Dear colleague,

Take a honeycomb network of thin wires as a model of the π electrons of graphene. An electron of mass $m$ moves freely along the bonds, each of length $D$, and the potential on them is constant and set to zero. The values of its wave function at the vertices then obey a matrix equation of Hückel type. I derive this equation twice, state what each route assumes, and then work out the bands.

## The network and the result

Besides the infinite honeycomb, I allow finite patches cut from it. A vertex $r$ with three neighbours is a joint. A vertex with one neighbour is a free end, and there the wire continues for one more length $D$ to a terminal point at which the wave function is zero. I call bonds and these extensions *segments*. Let $d_r$ be the number of segments that meet at vertex $r$, so that

- $d_r=3$ at a joint,
- $d_r=2$ at a vertex with two neighbours,
- $d_r=2$ at a free end, from one bond and one extension.

Terminal points are not counted as vertices. Write $\phi_r$ for the wave function at vertex $r$, and set

$$E=\frac{\hbar^2k^2}{2m},\qquad \kappa=kD .$$

The result is

$$\boxed{\;\sum_{s\sim r}\phi_s=d_r\cos\kappa\;\phi_r,\qquad E=\frac{\hbar^2\kappa^2}{2mD^2}\;}$$

where $s\sim r$ means that $s$ is a neighbour of $r$. A terminal point would add zero to the sum. For $\sin\kappa\neq0$ the solutions of this matrix equation and the states of the network correspond one to one. An infinite honeycomb is treated as a large periodic one, so that all sums and norms are finite.

## First derivation: matching waves at the vertices

**Premises.** On each segment the Schrödinger equation $-(\hbar^2/2m)\phi''=E\phi$ holds. The wave function is continuous at each vertex and zero at each terminal point. At each vertex the derivatives, all taken in the outward direction along the segments, add up to zero:

$$\sum_{\text{segments at }r}\phi'_{\text{out}}(r)=0 .$$

**The energy is not negative.** Multiply the Schrödinger equation by $\phi^*$, integrate over all segments and integrate by parts. The boundary terms at vertex $r$ combine to $\phi_r^*$ times the sum of outward derivatives, which is zero. The terms at terminal points vanish with $\phi$. What remains is

$$E\sum\int|\phi|^2dx=\frac{\hbar^2}{2m}\sum\int|\phi'|^2dx\;\ge 0 ,$$

so $k$ is real, and I take $k\ge0$.

**The wave on one segment.** Let $x$ run from $r$ at $x=0$ to $s$ at $x=D$. For $\sin\kappa\ne0$ the solution of $\phi''=-k^2\phi$ with end values $\phi_r$ and $\phi_s$ is

$$\phi(x)=\frac{\phi_r\sin k(D-x)+\phi_s\sin kx}{\sin\kappa}.$$

Its outward derivative at $r$ is

$$\phi'(0)=\frac{k}{\sin\kappa}\left(\phi_s-\phi_r\cos\kappa\right).$$

On an extension the same formulas hold with $\phi_s=0$.

**The sum at the vertex.** Add the outward derivatives of the $d_r$ segments:

$$0=\frac{k}{\sin\kappa}\Big(\sum_{s\sim r}\phi_s-d_r\cos\kappa\,\phi_r\Big).$$

The prefactor is not zero, so the bracket is, which is the boxed equation.

**The converse.** Suppose that numbers $\phi_r$, not all zero, solve the boxed equation for some $\kappa$ with $\sin\kappa\ne0$. Insert them into the formula for $\phi(x)$. The function obtained solves the Schrödinger equation on each segment, is continuous, vanishes at the terminal points and has zero net outward derivative at each vertex. It is therefore a state of the network, and the formula makes the correspondence one to one.

## Second derivation: a stationary energy and a tent-shaped test function

This route neither imposes a condition on derivatives nor solves for the wave in order to reach the boxed equation.

**Premises.** The admissible functions are continuous on the network, vanish at the terminal points and have a square-integrable derivative. The states are those admissible functions at which the kinetic energy

$$\frac{\hbar^2}{2m}\sum\int|\phi'|^2dx$$

is stationary under variations that keep the norm $\sum\int|\phi|^2dx$ fixed.

**The stationarity condition.** With $E=\hbar^2k^2/2m$ as the Lagrange multiplier, variation of $\phi^*$ gives

$$\sum\int\left(\phi'g'-k^2\phi\,g\right)dx=0\qquad\text{for each admissible }g .$$

The choice $g=\phi^*$ shows that $k^2\ge0$. Take $k>0$.

**The test function.** Choose a vertex $r$. On each of its $d_r$ segments let $x$ be the distance from $r$, and define

$$t_r(x)=\sin k(D-x),$$

with $t_r=0$ on all other segments. This function equals $\sin\kappa$ at $r$ on every segment that meets there, and it is zero at the far ends. It is therefore continuous and admissible.

**The integral.** Because $t_r''=-k^2t_r$ on each segment of $r$,

$$\phi't_r'-k^2\phi\,t_r=(\phi\,t_r')'-\phi\,t_r''-k^2\phi\,t_r=(\phi\,t_r')' .$$

The integrand is a total derivative, whatever the shape of $\phi$ inside the segment. With $t_r'(x)=-k\cos k(D-x)$, one segment contributes

$$\int_0^D(\phi\,t_r')'dx=k\left(\cos\kappa\,\phi_r-\phi_s\right),$$

where $\phi_s=0$ on an extension. The sum over the segments of $r$ must vanish:

$$k\Big(d_r\cos\kappa\,\phi_r-\sum_{s\sim r}\phi_s\Big)=0 .$$

Division by $k$ gives the boxed equation.

**The converse.** Let $\sin\kappa\ne0$ and let the numbers $\phi_r$ solve the boxed equation. Form

$$\phi=\frac{1}{\sin\kappa}\sum_s\phi_s\,t_s ,$$

which is admissible and has the value $\phi_s$ at each vertex $s$. Any admissible $g$ can be split as

$$g=\frac{1}{\sin\kappa}\sum_r g_r\,t_r+h ,$$

where $g_r$ is the value of $g$ at $r$, and $h$ vanishes at all vertices and terminal points. The stationarity integral with $t_r$ is zero by the boxed equation. With $h$ it is also zero, since $\phi''=-k^2\phi$ on each segment turns the integrand into $(\phi'h)'$, and $h$ vanishes at both ends. So $\phi$ is a state.

**No second state with the same vertex values.** The difference $u$ of two such states vanishes at all vertices and satisfies the stationarity condition. Take $g=\sin(n\pi x/D)$ on one segment and zero elsewhere, with $n=1,2,\dots$. Integration by parts gives

$$\left(\frac{n^2\pi^2}{D^2}-k^2\right)\int_0^D u\,\sin\frac{n\pi x}{D}\,dx=0 .$$

The bracket is not zero when $\sin\kappa\ne0$. All sine coefficients of $u$ vanish, hence $u=0$.

## What each route assumes

| | Matching | Stationary energy |
|---|---|---|
| Equation on the segments | assumed | follows from the variation |
| Continuity at vertices | assumed | assumed, through the admissible functions |
| Zero at terminal points | assumed | assumed, through the admissible functions |
| Zero net outward derivative | assumed | follows from the variation |
| Energy | eigenvalue of the Schrödinger equation | kinetic energy of the segments, with no term for the vertices |

The fourth row follows in the second route once $\phi''=-k^2\phi$ holds on the segments. Integration by parts then reduces the stationarity condition to $-\sum_r g_r\sum\phi'_{\text{out}}(r)=0$, and the $g_r$ are free. The derivative condition of the first route thus corresponds to the absence of a vertex term in the energy of the second.

Both routes share three premises: equal segment lengths, a constant potential on the segments, and one independent electron.

**The case $\sin\kappa=0$.** At $\kappa=0$ the kinetic energy is zero, so the state is constant on each connected piece. It exists if that piece has no terminal points. At $\kappa=\pi$ the matrix misses some states. Go around one hexagon with arc length $\ell$ and take $\phi=\sin(\pi \ell/D)$ there and zero elsewhere. The circumference $6D$ is a multiple of the wavelength $2D$, so the function closes smoothly. At each vertex its two outward derivatives cancel. This is a state of the network, yet all its vertex values are zero.

## The Hückel-type matrix

Let $A_{rs}=1$ for neighbours and $0$ otherwise. My Hückel convention is $E_{\rm H}=\alpha+\beta x$ with $\beta<0$, orthonormal atomic orbitals and equal parameters for all atoms and bonds, so that $x$ is an eigenvalue of $A$. Put $\chi_r=\sqrt{d_r}\,\phi_r$. The boxed equation becomes

$$\sum_s B_{rs}\chi_s=2\cos\kappa\,\chi_r,\qquad B_{rs}=\frac{2A_{rs}}{\sqrt{d_rd_s}} .$$

$B$ is real and symmetric. Its element is $1$ for a bond between two vertices with $d=2$, $\sqrt{2/3}$ between $d=2$ and $d=3$, and $2/3$ between two joints. Three consequences follow.

1. **Without joints**, $B=A$ and $2\cos\kappa=x$.
2. **With joints at all vertices**, as in the infinite honeycomb, $B=\tfrac23A$ and $3\cos\kappa=x$. The vertex values are again those of the Hückel orbitals.
3. **Pairing.** The honeycomb and its patches are alternant: their vertices fall into two classes, and each bond joins one class to the other. Reversing the sign of $\phi_r$ on one class reverses the left side of the boxed equation relative to the right. A level $\kappa$ between $0$ and $\pi$ therefore has a partner at $\pi-\kappa$.

The pairing is symmetric in $\kappa$ but not in energy. With $E_0=\hbar^2/(2mD^2)$, the mean energy of two partners is

$$\frac{E(\kappa)+E(\pi-\kappa)}{2}=E_0\left[\frac{\pi^2}{4}+\Big(\kappa-\frac{\pi}{2}\Big)^2\right].$$

**A patch that you can check by hand.** Cut out one joint with its three neighbours. The neighbours are free ends, so each arm has length $2D$ up to its terminal point. For the joint value $\phi_0$ and the end values $\phi_1,\phi_2,\phi_3$ the boxed equation reads

$$\phi_1+\phi_2+\phi_3=3\cos\kappa\,\phi_0,\qquad \phi_0=2\cos\kappa\,\phi_j .$$

If $\phi_0\neq0$, then $\cos^2\kappa=\tfrac12$, so $\kappa=\pi/4$ or $3\pi/4$. If $\phi_0=0$, then $\kappa=\pi/2$ with $\phi_1+\phi_2+\phi_3=0$, which gives two states.

Now take the waves themselves. Equal waves $\sin k(2D-x)$ on the three arms have zero net derivative at the joint when $\cos2\kappa=0$, which gives $\pi/4$ and $3\pi/4$ again. Waves that vanish at the joint need $\sin2\kappa=0$, which gives $\pi/2$. The matrix $A$ of this patch has $x=\pm\sqrt3,0,0$, while $2\cos\kappa=\pm\sqrt2,0,0$. The joint has changed the outer levels.

## The bands of the honeycomb

Let $\boldsymbol\delta_j$, $j=0,1,2$, be the three vectors of length $D$ from a vertex of class a to its neighbours of class b:

$$\boldsymbol\delta_j=D\left(\cos\tfrac{2\pi j}{3},\ \sin\tfrac{2\pi j}{3}\right).$$

Use vertex values $a\,e^{i\mathbf q\cdot\mathbf r}$ on one class and $b\,e^{i\mathbf q\cdot\mathbf r}$ on the other, and define $f(\mathbf q)=\sum_je^{i\mathbf q\cdot\boldsymbol\delta_j}$. The boxed equation gives

$$3\cos\kappa\;a=f\,b,\qquad 3\cos\kappa\;b=f^*a ,$$

and therefore

$$\cos\kappa_\mp=\pm\frac{|f(\mathbf q)|}{3},\qquad E_\mp(\mathbf q)=E_0\left[\arccos\!\left(\pm\frac{|f(\mathbf q)|}{3}\right)\right]^2 .$$

These are the two lowest bands that the matrix supplies, with $0\le\kappa_-\le\pi/2\le\kappa_+\le\pi$. They meet where $f=0$.

**Near the meeting point.** At $\mathbf K=(0,\,4\pi/(3\sqrt3D))$ the phases $\mathbf K\cdot\boldsymbol\delta_j$ equal $2\pi j/3$ up to multiples of $2\pi$, so $f(\mathbf K)=0$. For $\mathbf q=\mathbf K+\mathbf p$, to first order in $\mathbf p$,

$$f=i\sum_je^{2\pi ij/3}\,\mathbf p\cdot\boldsymbol\delta_j=\frac{3iD}{2}(p_x+ip_y),\qquad |f|=\frac{3D}{2}|\mathbf p| .$$

Since $\arccos u=\pi/2-u$ to first order in $u$, this gives $\kappa_\pm=\pi/2\pm D|\mathbf p|/2$. Insert it into $E=E_0\kappa^2$:

$$E_\pm=E_D\pm\hbar v|\mathbf p|,\qquad E_D=\frac{\pi^2\hbar^2}{8mD^2},\qquad v=\frac{\pi\hbar}{4mD} .$$

The bands form a cone. With one electron per vertex and two electrons per level, the lower band is full and the upper one empty, because a cell has two vertices and the lower band has one level per cell. The Fermi energy is then $E_D$.

**Numbers for the model.** I assume $D=$ 0.14 nm and take $m$ to be the free-electron mass, also an assumption. Then $E_0=$ 1.94 eV and $v=$ 6.49 × 10⁵ m/s. The table lists three values of $|f|$. The middle one belongs to phases $e^{i\mathbf q\cdot\boldsymbol\delta_j}$ of $1,1,-1$ up to a common factor.

| $\lvert f\rvert$ | $\kappa_-$ | $\kappa_+$ | $E_-$ (eV) | $E_+$ (eV) |
|---|---|---|---|---|
| 3 | 0 | $\pi$ | 0 | 19.2 |
| 1 | 1.23 | 1.91 | 2.95 | 7.10 |
| 0 | $\pi/2$ | $\pi/2$ | 4.80 | 4.80 |

**Matching to Hückel parameters.** Expand $E=E_0[\arccos(x/3)]^2$ to first order about $x=0$ and compare it with $\alpha+\beta x$:

$$\alpha_{\rm eff}=E_D,\qquad \beta_{\rm eff}=-\frac{\pi}{3}E_0 .$$

With the assumed parameters, $\beta_{\rm eff}=$ −2.04 eV. The two descriptions then share the energy and the slope of the cone.

The energy $E$ of the network bands and of the matched Hückel bands $\alpha_{\rm eff}\pm\beta_{\rm eff}|f|$ is plotted along the line $q_x=0$ through $\mathbf K$, for $D=$ 0.14 nm and the free-electron mass. The two descriptions agree close to $\mathbf K$, but away from it both network bands lie above their Hückel counterparts. The gap is widest at the top of the upper band, at $\mathbf q=0$, where the network gives 19.2 eV and the Hückel form 10.9 eV.

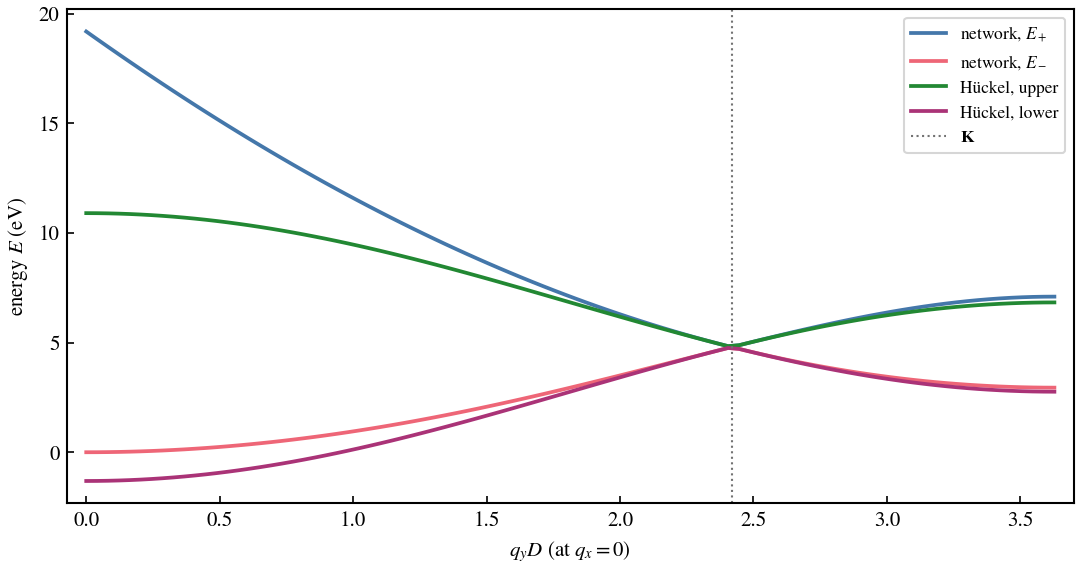

**What you can read from a measured cone.** Suppose you have the slope $v$ and the energy $E_D$, counted from the bottom of the lower band. Eliminating $D$, and then $m$, from the formulas above gives

$$E_D=2mv^2,\qquad D=\frac{\pi\hbar v}{2E_D} .$$

The first relation contains no bond length. If you fit $m$ and $D$ freely, the two readings fix both, and the $D$ obtained can be compared with the bond length as a test of the model.